# Response of the run length of a lower-side chart with a two-of-three warning rule

## Chart and question

One SiO₂ capacitor per lot is ramped to breakdown. Its breakdown voltage $V$ is plotted on a chart that guards the low side with an action limit $V_a$ and a warning limit $V_w>V_a$. The readings are taken to be independent, with a common continuous distribution function $F$. Write $p=F(V_w)$. A reading falls in the action zone ($V\le V_a$), the warning zone ($V_a<V\le V_w$) or the clear zone ($V>V_w$) with the probabilities

$$a=F(V_a),\qquad w=p-a,\qquad c=1-p,$$

where $0<a<p<1$.

The chart signals at the first reading that lies in the action zone, or that lies in the warning zone when one of the two preceding readings lay there too. The run length counts the readings up to and including the one that signals. Its mean, for a chart that starts with no warning on record, is the zero-state average run length $L$.

The question is in which direction, and by how much, $L$ moves when one property of the capacitors or one limit is changed. A prime marks a value after the change. The changed condition holds from the first reading of the run.

## Statements

**Run length.** The zero-state average run length is

$$L=\frac{1+w(1+c)}{1-c-wc^2}.\tag{1}$$

With $B=1+w(1+c)$, its reciprocal splits into an action term and a warning term:

$$\frac1L=a+r,\qquad r=\frac{w^2(1+c)}{B}.\tag{2}$$

The probability that the run ends with a reading in the action zone is $s=aL$. The warning rule ends it with probability $1-s=rL$.

**Sign rule.** The run length falls when $a$ rises at fixed $p$, and when $p$ rises at fixed $a$:

$$d\!\left(\frac1L\right)=\frac{1}{B^2}\,da+\left(1-\frac{1+w^2}{B^2}\right)dp,\tag{3}$$

and both coefficients are positive.

**Size rule.** If a change multiplies $a$ by $x$ and $w$ by $y$, then to leading order in the small probabilities $p$ and $p'$

$$\frac{L'}{L}\approx\frac{1}{s\,x+(1-s)\,y^2}.\tag{4}$$

**Responses.** In the Weibull model defined below, $L$ is shortened by a thinner oxide, by added defects, by raising either limit, and by a lower Weibull modulus at fixed scale voltage. It is lengthened by a smaller capacitor area. If the modulus changes while $F$ is held fixed at one particular voltage between the limits, $L$ is unchanged to first order.

## Proof

### The Markov chain

Until it signals, the chart is in one of three states, which record the position of a warning among the last two readings. Any reading in the action zone gives a signal.

| State | Record | Next reading clear | Next reading a warning |
|---|---|---|---|
| 0 | no warning in the last two readings | to state 0 | to state 1 |
| 1 | warning at the last reading | to state 2 | signal |
| 2 | warning at the last reading but one | to state 0 | signal |

Let $L_i$ be the mean number of further readings from state $i$. These means are finite, because the probability of surviving $n$ readings is at most $(1-a)^n$. Conditioning on the next reading gives

$$L_0=1+cL_0+wL_1,\qquad L_1=1+cL_2,\qquad L_2=1+cL_0.$$

The last two equations give $L_1=1+c+c^2L_0$. Insertion into the first gives $(1-c-wc^2)L_0=1+w(1+c)$, which is (1) with $L=L_0$.

Since $1-c=a+w$, the denominator can be written as

$$1-c-wc^2=a+w(1-c)(1+c)=aB+w^2(1+c).$$

It is positive, and division by $B$ gives (2).

The probabilities of ending in the action zone from the three states obey the same three equations, with each constant term 1 replaced by $a$. The system is linear and has a unique solution, so these probabilities are $aL_i$. In particular $s=aL$.

### The sign rule

Treat $r$ as a function of $w$ and $c$. Its partial derivatives are

$$\frac{\partial r}{\partial w}=1-\frac1{B^2},\qquad \frac{\partial r}{\partial c}=\frac{w^2}{B^2}.$$

Substituting $dw=dp-da$ and $dc=-dp$ into $d(1/L)=da+dr$ gives (3). The second coefficient is positive because $B>1+w$ implies $B^2>1+w^2$.

A change that raises one of $a$ and $p$ without lowering the other therefore shortens the run. If they move in opposite directions, the two terms of (3) must be weighed against each other.

### The size rule

Write $r=2w^2f$ with $f=(1-p/2)/B$. From $1-2w\le 1/B\le1$ it follows that

$$1-\frac p2-2w\le f\le1.$$

Multiplying $1/L'=a'+r'$ by $L$ and using $aL=s$ and $rL=1-s$ gives

$$\frac{L}{L'}=s\,x+(1-s)\,y^2\,\frac{f'}{f}.\tag{5}$$

The bounds show that $f'/f\to1$ as $p$ and $p'$ tend to zero, which proves (4). The action term is linear in its probability because one reading suffices for a signal. The warning term is quadratic because it needs two readings, and its factor 2 counts the two positions open to the earlier one.

## Model of the capacitors

The breakdown voltage is assumed to follow the Weibull law

$$F(V)=1-e^{-H(V)},\qquad H(V)=\frac{A}{A_0}\left(\frac{V}{V_0}\right)^m.$$

The cumulative hazard $H$ is proportional to the area $A$ because the capacitor is taken to survive when each of its independent patches survives. The scale voltage $V_0$ is assumed proportional to the oxide thickness $t$, and the modulus $m$ is assumed independent of $t$. The reference state has the assumed values $V_0$ = 10 V, $m$ = 40 and $A=A_0$ = 0.01 cm². All numbers below belong to this model.

The limits are placed so that $a$ = 0.001 and $p$ = 0.025 in the reference state. The hazards at the limits are then $H_a=-\ln(1-a)$ and $H_w=-\ln(1-p)$. Hence $V_a=V_0H_a^{1/m}$ = 8.41 V and $V_w=V_0H_w^{1/m}$ = 9.12 V. Equation (1) gives $L$ = 479. The action share is $s$ = 0.479, so each rule supplies about half of the signals.

Each change considered below multiplies $H_a$ by a factor $k_a$ and $H_w$ by a factor $k_w$, so that

$$a'=1-e^{-k_aH_a},\qquad p'=1-e^{-k_wH_w}.\tag{6}$$

For small hazards $F\approx H$, and the factors needed in (4) are

$$x\approx k_a,\qquad y\approx\frac{k_wp-k_aa}{w}.\tag{7}$$

For an infinitesimal change, $da=(1-a)H_a\,d\ln H_a$ and $dp=cH_w\,d\ln H_w$. Equation (3) then becomes

$$d\ln L=-\eta_a\,d\ln H_a-\eta_w\,d\ln H_w,\tag{8}$$

with the sensitivities

$$\eta_a=\frac{L(1-a)H_a}{B^2},\qquad \eta_w=LcH_w\left(1-\frac{1+w^2}{B^2}\right).$$

In the reference state $\eta_a$ = 0.437 and $\eta_w$ = 1.04.

## Predictions by reasoning

Each change starts from the reference state. The limits stay at their voltages unless the change is a move of a limit.

### 1. Thinner oxide

Let the thickness fall by the fraction $\delta$ = 2 %. The scale voltage falls by the same fraction, and both hazards grow by $k=(1-\delta)^{-m}$ = 2.24. Both $a$ and $p$ rise, so the run shortens.

With a common factor $k$, equation (7) gives $x\approx y\approx k$, and

$$\frac{L'}{L}\approx\frac1{sk+(1-s)k^2}.\tag{9}$$

This estimate lies between $1/k^2$ and $1/k$, and here it equals 0.271. For an infinitesimal change, (8) gives $d\ln L/d\ln t=m(\eta_a+\eta_w)$ = 59.1. The modulus thus turns a small relative change of thickness into a much larger relative change of run length.

### 2. Smaller capacitor

Let the area be halved. Both hazards are halved, so $a$ and $p$ fall and the run lengthens. The action term drops to about one half and the warning term to about one quarter, so the gain should lie between 2 and 4. Equation (9) with $k=1/2$ predicts a factor of 2.70.

Area and thickness enter $H$ through the product $At^{-m}$. Multiplying the area by $k$ therefore has the same effect on the chart as multiplying the thickness by $k^{-1/m}$.

### 3. Added defects

Let defects be scattered over the oxide by a Poisson law with an assumed density $\rho$ = 0.2 cm⁻², independently of the Weibull breakdown. Assume that a capacitor containing a defect breaks down below $V_a$. The survival probability at both limits is multiplied by $e^{-\rho A}$, so both hazards increase by $\rho A$ = 0.00200. The run shortens.

To leading order $a$ gains $\rho A$ while $w$ keeps its value. With $x\approx1+\rho A/a$ and $y\approx1$, equation (4) becomes

$$\frac{L'}{L}\approx\frac1{1+\rho AL},$$

which equals 0.511. The run length is thus about halved when one defective capacitor is expected per reference run.

### 4. Higher action limit

Raise $V_a$ by $\Delta V$ = 0.1 V. Then $k_a=(1+\Delta V/V_a)^m$ = 1.60 and $k_w=1$. The probability $a$ rises at fixed $p$, so the run shortens.

The readings gained by the action zone are taken from the warning zone, and the resulting loss in $r$ offsets part of the gain in $a$. Equations (4) and (7) predict a ratio $L'/L$ of 0.791. The initial slope is $d\ln L/dV_a=-m\eta_a/V_a$ = −2.08 V⁻¹.

### 5. Higher warning limit

Raise $V_w$ by the same $\Delta V$. Then $k_a=1$ and $k_w=(1+\Delta V/V_w)^m$ = 1.55. The probability $p$ rises at fixed $a$, so the run shortens.

The effect should exceed that of change 4. The two rules have about equal shares and the hazard factors are similar, but this factor acts on the quadratic term and takes nothing from the other term. The predicted ratio is 0.568. The initial slope is $d\ln L/dV_w=-m\eta_w/V_w$ = −4.56 V⁻¹, which is 2.2 times the slope for the action limit.

### 6. Lower modulus at fixed scale voltage

Let the modulus fall to $m'$ = 36, and write $\Delta m=m'-m$. The hazard at voltage $V$ is multiplied by $(V/V_0)^{\Delta m}$. Both limits lie below $V_0$ and $\Delta m$ is negative, so both hazards rise and the run shortens.

The action limit lies deeper in the tail and receives the larger factor: $k_a$ = 2.00, against $k_w$ = 1.44. Equations (4) and (7) predict a ratio of 0.498.

### 7. Lower modulus about a voltage between the limits

Let the modulus fall by the same amount while $F$ is held fixed at a pivot voltage $V_*$, with $V_0$ adjusting to keep it so. The hazard is now multiplied by $(V/V_*)^{\Delta m}$. For $V_a<V_*<V_w$, the probability $a$ rises while $p$ falls, so the terms of (3) compete. To first order in $\Delta m$, equation (8) gives

$$\Delta\ln L=-\Delta m\,(\eta_a+\eta_w)\ln\frac{V_n}{V_*},\qquad \ln V_n=\frac{\eta_a\ln V_a+\eta_w\ln V_w}{\eta_a+\eta_w}.$$

The neutral voltage $V_n$ is a weighted geometric mean of the limits and equals 8.91 V. A small fall of the modulus shortens the run if $V_*>V_n$ and lengthens it if $V_*<V_n$.

Take $V_*=V_n$, so that the first-order response vanishes. For the finite step, $k_a$ = 1.26 and $k_w$ = 0.909, and equations (4) and (7) predict a ratio of 0.982.

## Calculation

The table uses (6) for the new probabilities and (1) for the new run length, with no expansion in small probabilities. The column of estimates repeats the predictions above, and the last column gives the new action share $s'=a'L'$.

| Change | $a'$ (%) | $w'$ (%) | $L'$ | $L'/L$ | Estimate | $s'$ |
|---|---|---|---|---|---|---|
| Reference | 0.100 | 2.40 | 479 | 1 | 1 | 0.479 |
| 1. Thinner oxide | 0.224 | 5.30 | 139 | 0.290 | 0.271 | 0.312 |
| 2. Half the area | 0.0500 | 1.21 | 1277 | 2.66 | 2.70 | 0.638 |
| 3. Added defects | 0.300 | 2.40 | 245 | 0.512 | 0.511 | 0.735 |
| 4. Higher action limit | 0.160 | 2.34 | 379 | 0.791 | 0.791 | 0.608 |
| 5. Higher warning limit | 0.100 | 3.74 | 281 | 0.587 | 0.568 | 0.281 |
| 6. Lower modulus, fixed $V_0$ | 0.199 | 3.39 | 243 | 0.507 | 0.498 | 0.485 |
| 7. Lower modulus, pivot $V_n$ | 0.126 | 2.15 | 469 | 0.979 | 0.982 | 0.589 |

Each calculated change has the predicted sign. The largest relative error of an estimate is 6.7 %, for the thinner oxide. There $f'/f$ = 0.935, and the true $x$ and $y$ are smaller than $k$. By (5), both facts make the estimate overstate the shortening.

Without the warning rule the run length would be $1/a$, the limit of (1) for $w\to0$, and its response would be $a/a'$. The definition of $s$ relates the responses of the two charts:

$$\frac{L'}{L}=\frac{a}{a'}\,\frac{s'}{s}.$$

For the thinner oxide the action share falls, and the ratio is 0.290 with the warning rule against 0.446 without it. For the added defects the share rises, and the ratio is 0.512 with the rule against 0.334 without it. The warning rule therefore strengthens the relative response to thinning and weakens the relative response to these defects.

The ratio $L'/L$ is plotted against the thinning $\delta$ for $m$ = 40 and limits fixed at 8.41 V and 9.12 V, with negative $\delta$ meaning a thicker oxide. On both sides of the reference state the exact response is stronger than the response $a/a'$ without the warning rule and weaker than the purely quadratic response $1/k^2$. The estimate (9) follows it closely for a thicker oxide and increasingly overstates the shortening as the oxide thins and the probabilities grow.

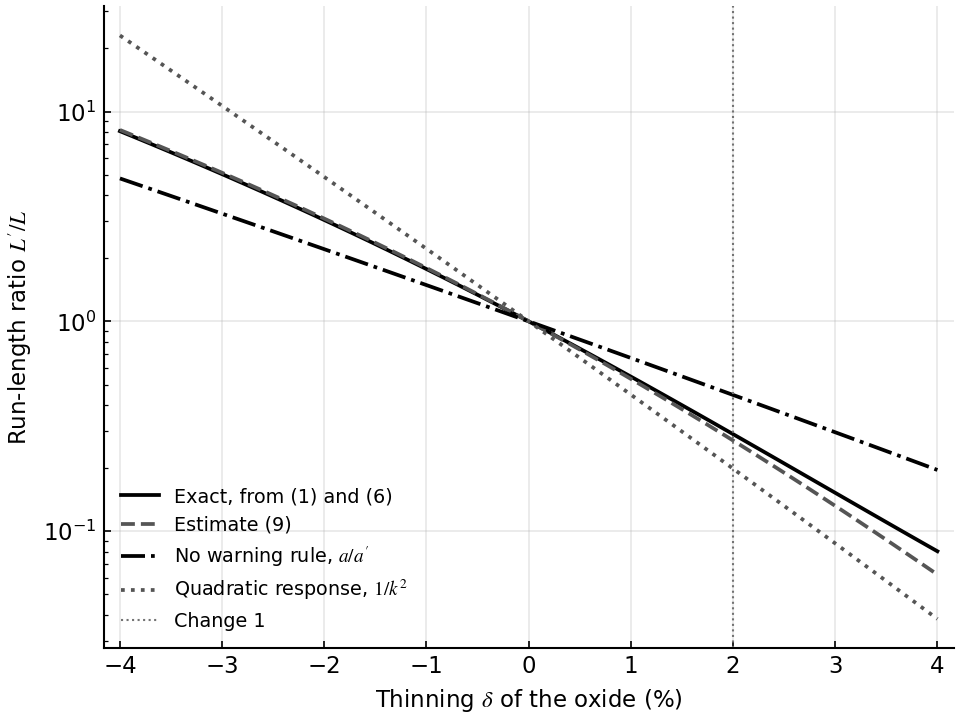

Changes 3 and 6 give nearly the same run length, but their runs end differently: the action zone supplies 73 % of the signals with added defects and 48 % with the lower modulus. In change 7 the fraction of capacitors breaking down below the action limit grows by 26 % while the run length falls by 2.1 %, because the loss of warning signals cancels most of the gain in action signals.